# Mean exit time of a bead from a harmonic trap: two sites and the continuum

## Problem

A polystyrene bead in water is held in an optical trap. Model it as an overdamped particle on a line, at temperature $T$, with a constant diffusion coefficient $D$ and the potential $U(x)=\kappa x^2/2$. The bead exits when it first reaches $|x|=b$. Write $u=U/k_BT$ and $\varepsilon=u(b)$, and denote mean exit times by $\tau$.

Replace the line by sites $x_i=ih$ with $h=b/N$ and $u_i=u(x_i)$. The bead makes Markov hops between neighbours at the rates

$$k_{i\to i\pm1}=\gamma\,e^{-(u_{i\pm1}-u_i)/2},\qquad \gamma=\frac{D}{h^2}.$$

Since the trap is symmetric, merge the sites $i$ and $-i$. In the resulting chain $i=0,\dots,N$, site $0$ is reflecting, the rate $0\to1$ is doubled, and site $N$ is absorbing.

**(a)** Derive the equations for the moments of the exit time.

**(b)** Solve the smallest chain in which the bead can fall back towards the centre.

**(c)** Solve the chain for any $N$ and obtain the continuum formula.

**(d)** Compare the two for free diffusion and for a deep trap.

**(e)** Evaluate both for a model bead.

## Solution

### (a) Backward equation

Let $S_i(t)$ be the probability that a bead started on site $i$ has not exited by time $t$. Then $S_i(0)=1$ for $i<N$, and $S_N=0$. In the first interval $dt$ the bead moves to $j$ with probability $k_{i\to j}\,dt$, and by the Markov property it starts afresh there. Hence

$$\frac{dS_i}{dt}=\sum_j k_{i\to j}\,(S_j-S_i)\equiv(L^\dagger S)_i .$$

The backward operator $L^\dagger$ acts on the starting point. The chain is finite and the absorber can be reached from every site, so $S_i$ decays exponentially. The exit time has the density $-dS_i/dt$, and its moments for $n\ge1$ are

$$\tau_i^{(n)}=n\int_0^\infty t^{n-1}S_i(t)\,dt .$$

Apply $L^\dagger$, replace $L^\dagger S$ by $dS/dt$ and integrate by parts:

$$L^\dagger\tau^{(n)}=-n\,\tau^{(n-1)},\qquad \tau^{(0)}=1,\qquad \tau_N^{(n)}=0\quad(n\ge1). \tag{1}$$

The mean $\tau\equiv\tau^{(1)}$ therefore obeys $L^\dagger\tau=-1$.

### (b) Two sites and an absorber

For $N=1$ the first hop ends the process, so the smallest chain with a return hop has $N=2$. Here $u_0=0$, $u_1=\varepsilon/4$, $u_2=\varepsilon$ and $\gamma=4D/b^2$. The three rates are

$$p=k_{0\to1}=2\gamma e^{-\varepsilon/8},\qquad q=k_{1\to0}=\gamma e^{\varepsilon/8},\qquad r=k_{1\to2}=\gamma e^{-3\varepsilon/8}.$$

**Mean.** Equation (1) with $n=1$ reads

$$p(\tau_1-\tau_0)=-1,\qquad q(\tau_0-\tau_1)-r\tau_1=-1 .$$

The first equation gives $\tau_0-\tau_1=1/p$. Inserting this in the second gives

$$\tau_1=\frac1r+\frac{q}{pr},\qquad \tau_0=\frac1p+\frac1r+\frac{q}{pr}. \tag{2}$$

A stay on site 1 ends in exit with probability $r/(q+r)$, so the bead falls back $q/r$ times on average. Each fall costs a further mean wait $1/p$ on site 0, which accounts for the last term. With the rates inserted,

$$\tau_0=\frac{b^2}{8D}\left(e^{\varepsilon/8}+2e^{3\varepsilon/8}+e^{5\varepsilon/8}\right)=\frac{b^2}{2D}\,e^{3\varepsilon/8}\cosh^2\frac{\varepsilon}{8}. \tag{3}$$

**Second moment.** For $n=2$ the right-hand sides are $-2\tau_0$ and $-2\tau_1$. The same elimination gives

$$\tau_0^{(2)}=\frac{2\left[(q+r)\tau_0+p\tau_1\right]}{pr}=2\tau_0^2-\frac{2}{pr}.$$

The variance $\sigma_0^2=\tau_0^{(2)}-\tau_0^2$ then satisfies

$$\frac{\sigma_0^2}{\tau_0^2}=1-\frac{e^{-\varepsilon/4}}{4\cosh^4(\varepsilon/8)}. \tag{4}$$

**Check in the time domain.** The eigenvalues of $-L^\dagger$ are the two positive roots $\lambda_\pm$ of $\lambda^2-(p+q+r)\lambda+pr=0$. The initial conditions $S_0(0)=1$ and $\dot S_0(0)=0$ fix

$$S_0(t)=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.$$

Its time integral is $1/\lambda_++1/\lambda_-=(p+q+r)/(pr)$, in agreement with (2).

### (c) Any chain, and the continuum

Define the weights $w_0=1/2$ and $w_i=e^{-u_i}$ for $i\ge1$. The rates obey detailed balance between the non-absorbing sites, so each link carries a single coefficient

$$c_i=w_i\,k_{i\to i+1}=\gamma\,e^{-(u_i+u_{i+1})/2},$$

which equals $w_{i+1}k_{i+1\to i}$ for $i<N-1$. Multiplying $(L^\dagger\tau)_i=-1$ by $w_i$ gives

$$c_i(\tau_{i+1}-\tau_i)-c_{i-1}(\tau_i-\tau_{i-1})=-w_i,\qquad c_{-1}=0 .$$

Summing from the reflecting end gives $c_j(\tau_j-\tau_{j+1})=\sum_{l=0}^{j}w_l$. A second sum, with $\tau_N=0$, gives

$$\tau_i=\frac1D\sum_{j=i}^{N-1}h\,e^{(u_j+u_{j+1})/2}\sum_{l=0}^{j}h\,w_l . \tag{5}$$

For $N=2$ and $i=0$, the terms $(j,l)=(0,0)$, $(1,1)$ and $(1,0)$ are $1/p$, $1/r$ and $q/(pr)$, the three terms of (2).

For a smooth function $f$, expansion of the rates and differences in $h$ gives, as $h\to0$,

$$L^\dagger f=Df''-Du'f'=D\,e^{u}\left(e^{-u}f'\right)'.$$

The mean exit time in the continuum thus obeys

$$D\tau''-\frac{D}{k_BT}\,U'\tau'=-1 .$$

Take a reflecting end at $a$, where $\tau'(a)=0$, and an absorbing end at $b$, where $\tau(b)=0$. One integration gives $e^{-u}\tau'=-D^{-1}\int_a^x e^{-u}\,dz$, and a second gives the general result

$$\boxed{\;\tau(x)=\frac1D\int_x^b dy\;e^{U(y)/k_BT}\int_a^y dz\;e^{-U(z)/k_BT}\;} \tag{6}$$

It holds for overdamped Markov motion with constant $D$ in a smooth, time-independent potential. Equation (5) is a Riemann sum for (6) with $a=0$, in which $w_0=1/2$ represents the half cell at the reflecting end. For the harmonic trap,

$$\tau(0)=\frac{b^2}{D}\,\frac{\sqrt\pi}{2\sqrt\varepsilon}\int_0^1 e^{\varepsilon s^2}\operatorname{erf}\!\left(\sqrt\varepsilon\,s\right)ds . \tag{7}$$

The identity $L^\dagger(\tau^2)=2\tau L^\dagger\tau+2D\tau'^2$, combined with (1), gives $L^\dagger\sigma^2=-2D\tau'^2$ for the variance. The boundary conditions are those of $\tau$, so the same two integrations give

$$\sigma^2(0)=2\int_0^b dy\;e^{u(y)}\int_0^y dz\;e^{-u(z)}\,\tau'(z)^2 . \tag{8}$$

### (d) Two limits

**Free diffusion.** For $U=0$ and $a=0$, equation (6) gives $\tau=(b^2-x^2)/2D$. With $X=x+b$ measured from one absorber and $L=2b$, this is

$$\tau=\frac{X(L-X)}{2D}.$$

The two-site model gives $\tau_0=b^2/2D$ and $\tau_1=3b^2/8D$, which are the continuum values at $x=0$ and $x=b/2$. The agreement is exact because the second difference of a quadratic, divided by $h^2$, equals its second derivative. The variances differ: $\sigma^2/\tau^2$ at the centre is $3/4$ from (4) and $2/3$ from (8).

For free diffusion in a $d$-dimensional ball with an absorbing surface at radius $R$, the backward operator on functions of the radius $\rho$ is $D[\partial_\rho^2+(d-1)\rho^{-1}\partial_\rho]$. This is the operator of part (c) with $e^{-u}\propto\rho^{d-1}$, so (6) gives

$$\tau(\rho)=\frac1D\int_\rho^R y^{1-d}\,\frac{y^d}{d}\,dy=\frac{R^2-\rho^2}{2dD}.$$

**Deep trap.** For $\varepsilon\to\infty$ the integral in (7) is dominated by $s$ near 1, where the error function tends to 1, and is asymptotic to $e^\varepsilon/2\varepsilon$. Equations (7) and (3) then give

$$\tau(0)\sim\frac{\sqrt\pi\,b^2}{4D}\,\frac{e^{\varepsilon}}{\varepsilon^{3/2}},\qquad \tau_0\sim\frac{b^2}{8D}\,e^{5\varepsilon/8}.$$

The exponents differ because the last link in (5) carries the mean of its two end energies, $(u_1+u_2)/2=5\varepsilon/8$, in place of the edge value $\varepsilon$.

### (e) Numbers

Take a temperature of 300 K and an exit distance $b$ of 200 nm. The model has an assumed bead radius $R_b$ of 500 nm, an assumed viscosity $\eta$ of 0.0010 Pa s and an assumed stiffness $\kappa$ of 1.0 × 10⁻⁶ N/m. All values below belong to this model.

For a no-slip sphere in an unbounded fluid, the Stokes–Einstein relation $D=k_BT/(6\pi\eta R_b)$ gives $D$ = 4.39 × 10⁻¹³ m²/s. The trap depth is $\varepsilon$ = 4.83, and the free exit time $b^2/2D$ is 45.5 ms.

The two-site rates are $p$ = 48.1 s⁻¹, $q$ = 80.4 s⁻¹ and $r$ = 7.19 s⁻¹, so the bead falls back 11.2 times on average. Equations (2) and (3) give $\tau_1$ = 372 ms and $\tau_0$ = **393 ms**. The continuum formula (7) gives $\tau(0)$ = **536 ms**, which is 11.8 times the free value.

Equation (5) connects the two:

| Chain | Mean exit time from the centre (ms) | Ratio to the continuum value |
|---|---|---|
| $N=2$ | 393 | 0.732 |
| $N=4$ | 477 | 0.890 |
| $N=8$ | 519 | 0.968 |
| $N=16$ | 532 | 0.992 |
| continuum | 536 | 1 |

The two-site mean lies 27% below the continuum value. The deficit shrinks with each listed halving of $h$, by a factor of 3.8 in the last step.

The chains stay close to the continuum in a shallow trap and fall ever further below it in a deep one, the coarsest chain most of all. The figure shows the mean exit time from the centre against the trap depth $\varepsilon$ at fixed $b$ and $D$, in units of the free value $b^2/2D$, from (5) for $N=2$, $4$ and $8$ and from (7) for the continuum. The vertical line marks the model bead at $\varepsilon$ = 4.83.

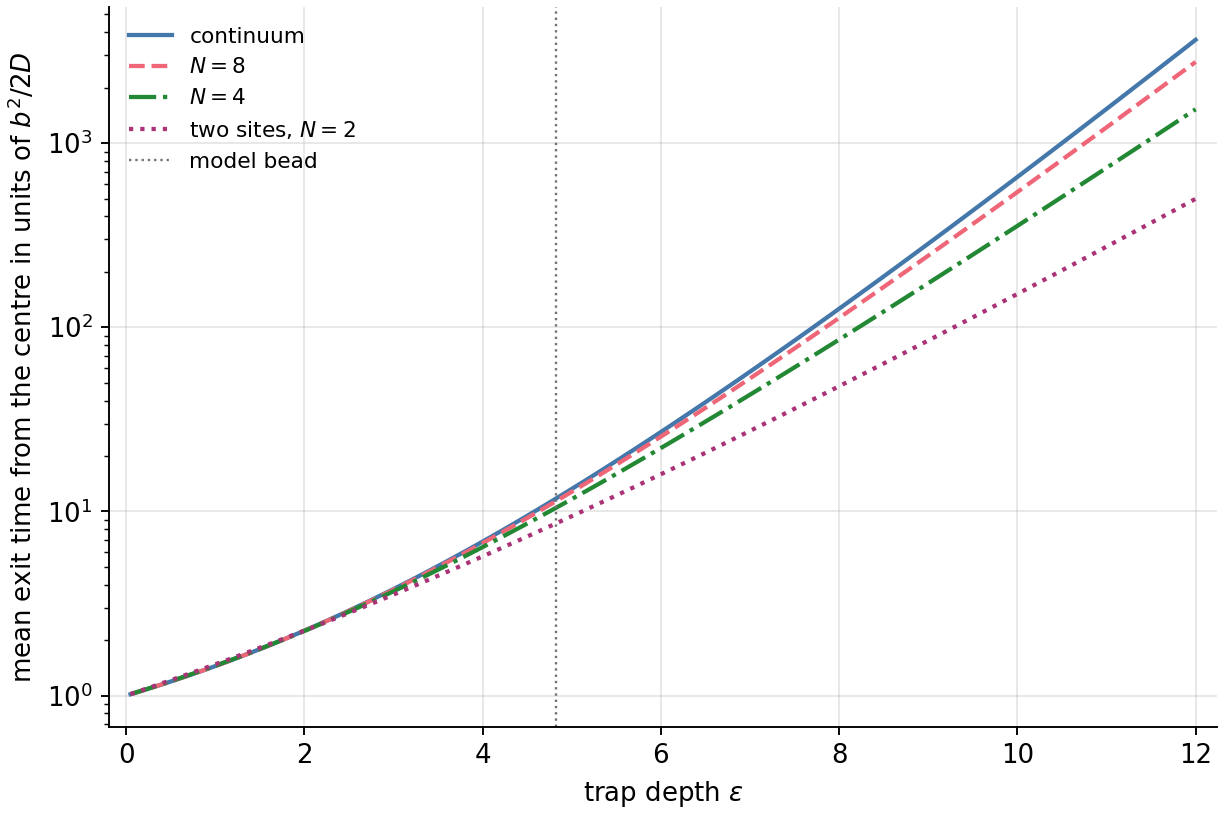

The relative spread $\sigma/\tau$ from the centre is 0.981 for two sites, from (4), and 0.985 in the continuum, from (8). In both descriptions the standard deviation of the exit time is within a few per cent of its mean.